\textbf{Student.} I am to treat one molecule of a water dimer quantum mechanically and the other with a force field. The ONIOM recipe applies the force field to both and then subtracts something. Why should that work?

\textbf{Lecturer.} Call the molecules A and B. The real system is the dimer AB, and the model system is A at the coordinates it has in the dimer. The high level is a quantum-mechanical (QM) method, the low level a molecular-mechanics (MM) force field. The subtractive energy is defined as
\begin{equation}
E_{\mathrm{ONIOM}}=E_{\mathrm{low}}(AB)+E_{\mathrm{high}}(A)-E_{\mathrm{low}}(A).
\label{eq:oniom}
\end{equation}
For any process let $\Delta$ mean final minus initial value, and define at each level the effect of the surroundings,
\begin{equation}
S=\Delta E(AB)-\Delta E(A).
\end{equation}
Our reference is the high level applied to the whole dimer. Subtracting it from the change of Eq.~\eqref{eq:oniom} gives the error
\begin{equation}
\eta=\Delta E_{\mathrm{ONIOM}}-\Delta E_{\mathrm{high}}(AB)=S_{\mathrm{low}}-S_{\mathrm{high}}.
\label{eq:error}
\end{equation}
So the force field may describe A badly, provided it gets $S$ right.

\textbf{Student.} Then why compute A with it at all? I would simply add a QM part, an MM part and a coupling.

\textbf{Lecturer.} You would get the same energy. No bond is cut, so the force field splits into terms within A, terms within B and intermolecular terms $V$:
\begin{equation}
E_{\mathrm{low}}(AB)=E_{\mathrm{low}}(A)+E_{\mathrm{low}}(B)+V.
\end{equation}
With the same parameters for A in both low-level calculations, $E_{\mathrm{low}}(A)$ cancels from Eq.~\eqref{eq:oniom}:
\begin{equation}
E_{\mathrm{ONIOM}}=E_{\mathrm{high}}(A)+E_{\mathrm{low}}(B)+V.
\label{eq:additive}
\end{equation}
This is the additive form with mechanical embedding. The charges of B do not enter the Hamiltonian of A, so at fixed nuclei they do not polarise it. If B stays rigid, $S_{\mathrm{low}}=\Delta V$.

\textbf{Student.} Then everything hangs on $V$, and you have not told me its parameters.

\textbf{Lecturer.} You will infer them. Take model molecules with an assumed bond length $r=1.0$~\AA{} and an assumed angle $\theta=105^\circ$. The donor A has its oxygen at the origin and its hydrogens at $(r+u,0,0)$ and $(r\cos\theta,r\sin\theta,0)$, where $u$ is a stretch of the donor bond. The acceptor B has its oxygen at $(R,0,0)$ and its hydrogens at $(R+c,0,\pm w)$, with $c=r\cos(\theta/2)$ and $w=r\sin(\theta/2)$.

Put a charge $qe$ on each hydrogen and $-2qe$ on each oxygen, with $q>0$, and assume an $R^{-12}$ repulsion between the oxygens. With energies per mole of dimers,
\begin{equation}
V=a\,g(R,u)+b\,f(R),\qquad a=q^2,\qquad f(R)=(R_1/R)^{12},
\end{equation}
where $b$ is the repulsion at a reference distance $R_1$. The nine Coulomb pairs sum to
\begin{equation}
g(R,u)=\frac{N_Ae^2}{4\pi\varepsilon_0}\bigl[\phi(r+u,0)+\phi(r\cos\theta,r\sin\theta)-2\phi(0,0)\bigr],
\end{equation}
where the three sites of B contribute at the point $(x,y,0)$
\begin{equation}
\phi(x,y)=\frac{2}{\sqrt{(R+c-x)^2+y^2+w^2}}-\frac{2}{\sqrt{(R-x)^2+y^2}}.
\end{equation}
The unknowns are $a$ and $b$.

\textbf{Student.} And the data?

\textbf{Lecturer.} Four high-level energy changes, made for the exercise and rounded to 0.1~kJ/mol. They use $R_1=2.8$~\AA, $R_2=4.0$~\AA{} and a stretch from $u=0$ to $u_0=0.1$~\AA.

\begin{center}
\begin{tabular}{clr}
Datum & Process & $\Delta E_{\mathrm{high}}$ (kJ/mol)\\
\hline
$d_1$ & rigid association, from infinity to $R_1$ & $-20.0$\\
$d_2$ & rigid association, from infinity to $R_2$ & $-8.9$\\
$d_3$ & stretch in the dimer at $R_1$ & $14.6$\\
$d_4$ & stretch in isolated A & $19.5$
\end{tabular}
\end{center}

Assume independent errors of zero mean and standard deviation $\sigma=0.1$~kJ/mol each, rounding included. What we infer belongs to this model and these data.

\textbf{Student.} In a rigid association A does not change. The QM calculation contributes nothing to the binding!

\textbf{Lecturer.} Correct, and that isolates $V$. Since $\Delta E(A)=0$ at both levels, $S_{\mathrm{high}}=d_k$ and $S_{\mathrm{low}}=ag_k+bf_k$ for $k=1,2$, with $g_k=g(R_k,0)$ and $f_k=f(R_k)$. Demanding $\eta=0$ for both associations gives two linear equations. Their solution is
\begin{equation}
a=\frac{f_2d_1-f_1d_2}{D},\qquad b=\frac{g_1d_2-g_2d_1}{D},\qquad D=g_1f_2-g_2f_1.
\label{eq:inverse}
\end{equation}
The geometry gives $g_1=-200.3$~kJ/mol, $g_2=-56.59$~kJ/mol, $f_1=1$ and $f_2=0.01384$. Hence $D=53.82$~kJ/mol, which is not zero, and the solution is unique:
\begin{equation}
a=0.1602,\qquad q=0.4003,\qquad b=12.09\ \mathrm{kJ/mol}.
\end{equation}

\textbf{Student.} How many of those digits mean anything?

\textbf{Lecturer.} Equation~\eqref{eq:inverse} is linear in the data, so errors $\delta d_k$ produce
\begin{equation}
\delta a=\frac{f_2\,\delta d_1-f_1\,\delta d_2}{D},\qquad
\delta b=\frac{g_1\,\delta d_2-g_2\,\delta d_1}{D}.
\label{eq:shifts}
\end{equation}
Square these, multiply them together, and average. The products $\delta d_1\delta d_2$ average to zero, leaving
\begin{equation}
\sigma_a^2=\sigma^2\frac{f_1^2+f_2^2}{D^2},\qquad
\sigma_b^2=\sigma^2\frac{g_1^2+g_2^2}{D^2},\qquad
\mathrm{cov}(a,b)=-\sigma^2\frac{f_1g_1+f_2g_2}{D^2}.
\end{equation}
Thus $\sigma_a=0.0019$ and $\sigma_b=0.39$~kJ/mol. To first order $\delta q=\delta a/(2q)$, so $\sigma_q=0.0023$. The correlation coefficient $\mathrm{cov}(a,b)/(\sigma_a\sigma_b)$ is $0.966$. It is positive because both $g_k$ are negative: more attraction is compensated by more repulsion.

\textbf{Student.} But you fitted two parameters to two numbers. The ONIOM error vanishes there by construction.

\textbf{Lecturer.} The stretch supplies an independent test. It leaves $R$ and therefore the repulsion unchanged, so
\begin{equation}
S_{\mathrm{low}}=ah,\qquad h=g(R_1,u_0)-g(R_1,0),\qquad S_{\mathrm{high}}=d_3-d_4.
\end{equation}
With $h=-48.27$~kJ/mol we find $S_{\mathrm{low}}=-7.73$~kJ/mol, against $S_{\mathrm{high}}=-4.9$~kJ/mol. By Eq.~\eqref{eq:additive}, ONIOM predicts $d_4+ah=11.77$~kJ/mol for the stretch in the dimer, to be compared with $d_3$. Because $a$ does not depend on $d_3$ or $d_4$, the variances add:
\begin{equation}
\eta=ah-d_3+d_4,\qquad \sigma_\eta^2=h^2\sigma_a^2+2\sigma^2.
\end{equation}
The result is $\eta=(-2.83\pm0.17)$~kJ/mol. If some pair $a,b$ reproduced all three error-free values of $S_{\mathrm{high}}$, then $\eta$ would have zero mean. It lies more than ten standard deviations from zero.

\textbf{Student.} Perhaps your errors do not have zero mean. Suppose both association energies carry the same offset.

\textbf{Lecturer.} By Eq.~\eqref{eq:shifts}, a common offset $t$ in $d_1$ and $d_2$ shifts $\eta$ by $h(f_2-f_1)t/D$. To account for the whole discrepancy you would need
\begin{equation}
t=\frac{\eta D}{h(f_2-f_1)}=-3.2\ \mathrm{kJ/mol}.
\end{equation}
These four data cannot exclude that, since $a$, $b$ and $t$ would then fit all three values of $S_{\mathrm{high}}$. Our rejection of this form of $V$ rests on the premise that the errors have zero mean and standard deviation $\sigma$.

\textbf{Student.} Keep the premise, then. The trouble appears when a bond is stretched, so I shall refit the MM force constant of that bond.

\textbf{Lecturer.} It belongs to $E_{\mathrm{low}}(A)$, which has cancelled. No value of it changes $\eta$, and no ONIOM energy of this partition can determine it. The repair has to go into $V$. Assume an extra coupling $\lambda u f(R)$. It vanishes at $u=0$, so $a$ and $b$ stand, and it adds $\lambda u_0$ to $S_{\mathrm{low}}$ for the stretch. Equation~\eqref{eq:error} then gives zero error for
\begin{equation}
\lambda=-\frac{\eta}{u_0},\qquad \sigma_\lambda=\frac{\sigma_\eta}{u_0},
\end{equation}
that is, $\lambda=(28.3\pm1.7)$~kJ/(mol\,\AA).

\textbf{Student.} And now I have spent my test.

\textbf{Lecturer.} You have. The four data supply three values of $S_{\mathrm{high}}$, and these fix $q$, $b$ and $\lambda$. To test the extended coupling you need $S_{\mathrm{high}}$ for a further process.

The curve of $V$ against $R$, drawn with the fitted $a$ and $b$, passes through $d_1$ and $d_2$ for the unstretched donor, but for $u_0=0.1$~\AA{} it runs $2.83$~kJ/mol below the high-level interaction energy $d_1+d_3-d_4$ at $R_1$. The extra coupling closes that gap by construction. It dies away as $R^{-12}$, so the two curves for the stretched donor merge at large $R$, where we have no datum to check them.

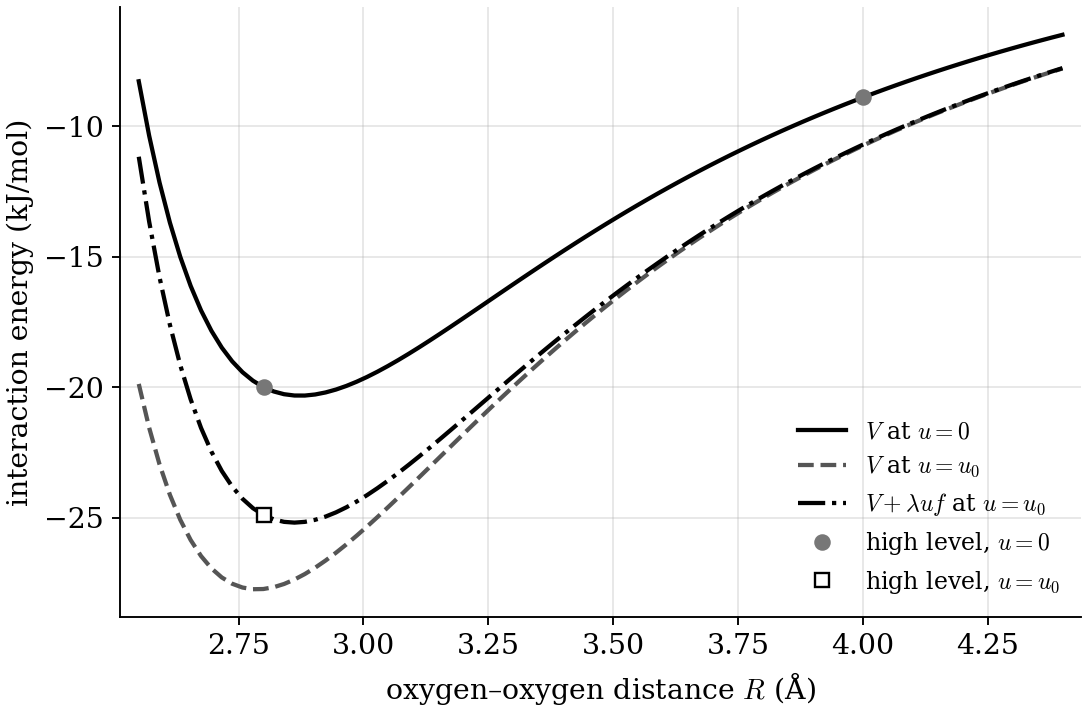

